# Arctangent edge and energy-dependent Lorentzian broadening

A core hole of finite lifetime turns a sharp absorption threshold into an arctangent. I derive that curve from the amplitude of a decaying final state, add the damping of the excited electron, and evaluate the result for a model of the Mo K edge in molybdenum metal.

## Premises and conventions

- $E$ is the photon energy and $E_0$ the photon energy that lifts the core electron to the Fermi level $E_F$. I write $x=E-E_0$.
- A final state $f$ holds one core hole and one electron in an empty band state at energy $\varepsilon_f$ above $E_F$. Its energy above the ground state is $E_f=E_0+\varepsilon_f$. At zero temperature $\varepsilon_f>0$.
- The core hole leaves the band states unchanged, so there is no excitonic enhancement.
- The field is weak: the ground-state amplitude stays at 1. I keep the resonant part of the coupling, $V_f\,e^{-iEt/\hbar}$, and hold the field strength constant over the energy window.
- All widths $\Gamma$ are full widths at half maximum in energy. A state of width $\Gamma$ survives for a time $t$ with probability $e^{-\Gamma t/\hbar}$.
- Different final states decay independently, so their absorption rates add.

## Step 1: a decaying final state absorbs with a Lorentzian profile

Without the field, $|c_f|^2$ must fall as $e^{-\Gamma t/\hbar}$, so the amplitude falls as $e^{-\Gamma t/2\hbar}$. With the field on,

$$i\hbar\,\dot c_f=\left(E_f-\tfrac{i\Gamma}{2}\right)c_f+V_f\,e^{-iEt/\hbar}.$$

The homogeneous solution dies out as $e^{-\Gamma t/2\hbar}$. For the part that remains I try $c_f=C_f\,e^{-iEt/\hbar}$. Then $E\,C_f=(E_f-i\Gamma/2)\,C_f+V_f$, which gives

$$C_f=\frac{V_f}{E-E_f+i\Gamma/2}.$$

The field feeds the population $|c_f|^2$ at the rate

$$w_f=\frac{2}{\hbar}\,\mathrm{Im}\,(C_f^*V_f)=\frac{2}{\hbar}\,|V_f|^2\,\frac{\Gamma/2}{(E-E_f)^2+\Gamma^2/4}.$$

I define the Lorentzian of unit area

$$L_\Gamma(u)=\frac{1}{\pi}\,\frac{\Gamma/2}{u^2+\Gamma^2/4}$$

and obtain

$$w_f=\frac{2\pi}{\hbar}\,|V_f|^2\,L_\Gamma(E-E_f).$$

As a check, the decay removes population at the rate $\Gamma|C_f|^2/\hbar$. Inserting $C_f$ gives the same $w_f$, so feeding and loss balance in the steady state. For $\Gamma\to0$ the Lorentzian becomes a delta function and the golden rule returns.

## Step 2: the sum over empty states

I collect the matrix elements and the density of empty states in one function,

$$S_0(\varepsilon)=\sum_f|V_f|^2\,\delta(\varepsilon-\varepsilon_f),\qquad S_0(\varepsilon)=0\ \text{for}\ \varepsilon<0.$$

Dividing the total rate by $2\pi/\hbar$ leaves the spectrum

$$S(x)=\int_0^\infty d\varepsilon\;S_0(\varepsilon)\,L_\Gamma(x-\varepsilon).$$

For constant $\Gamma$ this is the convolution of the empty-state spectrum with a Lorentzian.

## Step 3: the flat density gives the arctangent

Let $S_0$ be 1 above $E_F$ and 0 below. With $u=x-\varepsilon$,

$$A(x)=\int_{-\infty}^{x}du\;L_\Gamma(u)=\left[\frac1\pi\arctan\frac{2u}{\Gamma}\right]_{-\infty}^{x}.$$

The lower limit contributes $+\tfrac12$, hence

$$\boxed{A(x)=\frac12+\frac1\pi\arctan\frac{2(E-E_0)}{\Gamma}}$$

The derivative of this edge is the Lorentzian itself,

$$\frac{dA}{dx}=L_\Gamma(x)=\frac{2}{\pi\Gamma}\,\frac{1}{1+4x^2/\Gamma^2}.$$

Its denominator is smallest at $x=0$. The steepest point therefore lies at $E_0$, where the step has half its height, and the maximum slope is $2/(\pi\Gamma)$.

Two rise widths follow by inverting $A$:

- At one quarter and three quarters of the step, the arctangent equals $\mp\pi/4$. These points lie at $x=\mp\Gamma/2$, so the rise between them takes an energy $\Gamma$.
- At nine tenths of the step, $\arctan(2x/\Gamma)=2\pi/5$. By symmetry, the rise from one tenth to nine tenths takes $\Gamma\tan(2\pi/5)$, which is 3.08 $\Gamma$.

Above the edge, the part of the step still missing is

$$1-A(x)=\frac1\pi\arctan\frac{\Gamma}{2x},\qquad x>0.$$

It is the area of the Lorentzian tail that reaches below $E_F$, where there are no empty states.

## Step 4: the electron adds its own width

Let $v$ be the speed of the excited electron and $\lambda$ its inelastic mean free path, defined through probability: on a path $ds$ the electron is lost from its state with probability $ds/\lambda$. In a time $dt$ it covers $v\,dt$, so it survives with probability $e^{-vt/\lambda}$.

The final state of Step 1 persists as long as both the hole and the electron do. If the two decays are independent, the survival probabilities multiply:

$$e^{-\Gamma_c t/\hbar}\,e^{-vt/\lambda}=e^{-\Gamma t/\hbar},\qquad \Gamma=\Gamma_c+\frac{\hbar v}{\lambda}.$$

Here $\Gamma_c$ is the core width. I call the second term $\Gamma_e$.

The same addition can be seen in the line shape. The elementary integral

$$L_\Gamma(u)=\frac1\pi\int_0^\infty d\tau\;e^{-\Gamma\tau/2}\cos(u\tau)$$

shows that $e^{-\Gamma|\tau|/2}$ is the Fourier transform of $L_\Gamma$. A convolution multiplies the transforms, and the exponents add. A Lorentzian of width $\Gamma_c$ convolved with one of width $\Gamma_e$ is thus a Lorentzian of width $\Gamma_c+\Gamma_e$.

## Step 5: at which energy is the width taken?

Both $v$ and $\lambda$ depend on energy, and I have to decide whether $\Gamma$ belongs to the band energy $\varepsilon_f$ or to the photon energy. Let the damping have a memory, so that the term $-\tfrac{i\Gamma}{2}c_f$ in Step 1 becomes

$$\int_0^\infty ds\;K(s)\,c_f(t-s).$$

For the driven amplitude $c_f\propto e^{-iEt/\hbar}$ this equals $c_f(t)$ times

$$\tilde K(E)=\int_0^\infty ds\;K(s)\,e^{iEs/\hbar}.$$

The damping is evaluated at the driving energy $E$. I now add these premises:

- $K$ is the same for all final states.
- The real part of $\tilde K$ is a constant shift, which I absorb in $E_0$. Its variation with energy is left out.
- The imaginary part is $-\Gamma(E)/2$, with the electron's contribution taken at the energy $x$ above $E_F$.
- An electron at $x\le0$ has $\Gamma_e=0$.

The algebra of Step 1 then goes through with $\Gamma$ replaced by

$$\boxed{\Gamma(E)=\Gamma_c+\frac{\hbar\,v(E)}{\lambda(E)}}$$

and the spectrum becomes

$$S(x)=\int_0^\infty d\varepsilon\;S_0(\varepsilon)\,L_{\Gamma(E)}(x-\varepsilon).$$

This is no longer a convolution, because the kernel changes its width from one photon energy to the next. At a fixed $E$, however, $\Gamma(E)$ is a constant in the integral over $\varepsilon$. The calculation of Step 3 applies point by point:

$$\boxed{A(x)=\frac12+\frac1\pi\arctan\frac{2(E-E_0)}{\Gamma(E)}}$$

## Step 6: what the damping does to the edge

I write $\Gamma'$ for $d\Gamma/dE$. The chain rule gives

$$\frac{dA}{dx}=\frac{2}{\pi}\,\frac{\Gamma-x\,\Gamma'}{\Gamma^2+4x^2}.$$

**The maximum slope is kept.** Suppose that $\Gamma_e$ starts from zero at $E_F$ with a finite derivative and does not decrease above it. At $x=0$ the slope is $2/(\pi\Gamma_c)$. For $x>0$, $\Gamma'\ge0$ and $\Gamma\ge\Gamma_c$ give

$$\frac{dA}{dx}\le\frac2\pi\,\frac{\Gamma}{\Gamma^2+4x^2}<\frac{2}{\pi\Gamma}\le\frac{2}{\pi\Gamma_c}.$$

For $x<0$ the width is $\Gamma_c$ and Step 3 applies. The steepest point stays at $E_0$, and its slope measures the core width alone.

**The upper part of the step is lowered.** For $x>0$ a larger $\Gamma$ means a smaller arctangent. The loss against an edge with the core width alone is

$$\Delta A(x)=\frac1\pi\left[\arctan\frac{2x}{\Gamma_c}-\arctan\frac{2x}{\Gamma(E)}\right].$$

**The step need not rise throughout.** Its slope is positive as long as $\Gamma>x\,\Gamma'$. For the test case $\Gamma=\Gamma_c+a x^2$ with $a>0$ and $x>0$, the numerator is $\Gamma_c-a x^2$. The curve then has a maximum at $x=\sqrt{\Gamma_c/a}$ and falls beyond it. There the kernel widens so fast that the weight it loses below $E_F$ grows with energy.

## Step 7: a check on the factor in $\hbar v/\lambda$

A wave that travels to a neighbouring atom at distance $R$ and back gives an independent test of the factor in front of $\hbar v/\lambda$. Let $S_0$ carry a modulation $b\cos(q\varepsilon+\delta)$ with constant $q>0$. If I extend the integral over all $\varepsilon$, the Fourier transform of Step 4 gives

$$\int_{-\infty}^{\infty}d\varepsilon\;b\cos(q\varepsilon+\delta)\,L_\Gamma(x-\varepsilon)=b\,e^{-q\Gamma/2}\cos(qx+\delta).$$

The extension adds a piece from $\varepsilon<0$ whose magnitude is at most $|b|\,[1-A(x)]$.

The round trip has the phase $2kR$, where $k$ is the wave number. Since $d\varepsilon/dk=\hbar v$, the phase changes with energy at the rate $q=2R/(\hbar v)$, which I treat as constant across the kernel. The modulation is damped by

$$e^{-q\Gamma/2}=e^{-\Gamma_cR/(\hbar v)}\;e^{-R/\lambda}.$$

The last factor can be found directly. Over the path $2R$ the survival probability is $e^{-2R/\lambda}$, and the amplitude is its square root, $e^{-R/\lambda}$. The two routes agree, which confirms that $\Gamma_e=\hbar v/\lambda$ carries no extra factor of 2.

## Numerical illustration: Mo K edge of molybdenum metal

I count energies from $E_0$, so the absolute edge energy does not enter. I take a flat density of empty states and a model width with these assumed parameters:

- assumed core width $\Gamma_c=$ 4.5 eV;
- free-electron speed $v=\sqrt{2(x+E_B)/m_e}$, with an assumed depth $E_B=$ 10 eV of the band bottom below $E_F$;
- assumed mean free path $\lambda(x)=\lambda_m(1+x_s^2/x^2)$, with $\lambda_m=$ 0.5 nm and $x_s=$ 20 eV.

Together they give

$$\Gamma_e(x)=\frac{\hbar v}{\lambda_m}\,\frac{x^2}{x^2+x_s^2},\qquad x>0.$$

Both factors grow with $x$, and $\Gamma_e$ starts from zero with zero derivative. The conditions of Step 6 for the maximum slope are met.

One energy comes from the metal itself. The compiled work function of polycrystalline molybdenum is 4.39 eV (Tran 2019). A photon with $x$ equal to this value lifts the core electron to the vacuum level. I add two chosen energies higher up.

At the vacuum level the calculation runs as follows. The speed is 2.25 × 10⁶ m/s and the mean free path 10.9 nm, so $\Gamma_e=$ 0.136 eV and $\Gamma=$ 4.64 eV. The argument of the arctangent is 1.89, and the step has reached 0.845 of its full height.

| $x$ (eV) | $\lambda$ (nm) | $\Gamma_e$ (eV) | $\Gamma$ (eV) | $A$ with $\Gamma(E)$ | $A$ with $\Gamma_c$ |
|---|---|---|---|---|---|
| 4.39 | 10.9 | 0.136 | 4.64 | 0.8454 | 0.8492 |
| 25 | 0.820 | 2.82 | 7.32 | 0.9537 | 0.9714 |
| 50 | 0.580 | 5.21 | 9.71 | 0.9692 | 0.9857 |

The maximum slope is $2/(\pi\Gamma_c)=$ 0.141 of the step height per eV. With the core width alone, the rise from one tenth to nine tenths would take 13.8 eV.

At the vacuum level the electron contributes less than a tenth of the core width. The two contributions become equal at $x=$ 41.0 eV. At the last energy in the table the electron's share is the larger one, and the damping lowers the step by $\Delta A=$ 0.0165.

The absorption $A$, as a fraction of the full step, is plotted against $x$ from $E_0$ upwards, with the core width alone and with $\Gamma(E)$, for $\Gamma_c=$ 4.5 eV, $E_B=$ 10 eV, $\lambda_m=$ 0.5 nm and $x_s=$ 20 eV. Both curves leave $E_0$ with the same slope; higher up, the electron's damping holds the curve with $\Gamma(E)$ below the other.

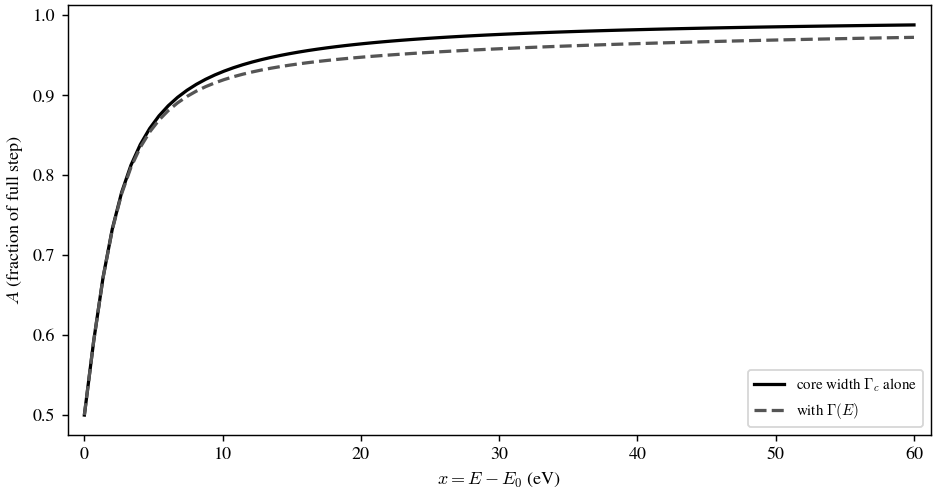

Apart from the work function, these numbers belong to the model: they follow from the assumed $\Gamma_c$, $E_B$, $\lambda_m$ and $x_s$ and from the flat density. Within it, the core width sets the slope at $E_0$, while the electron's damping acts on the step above it.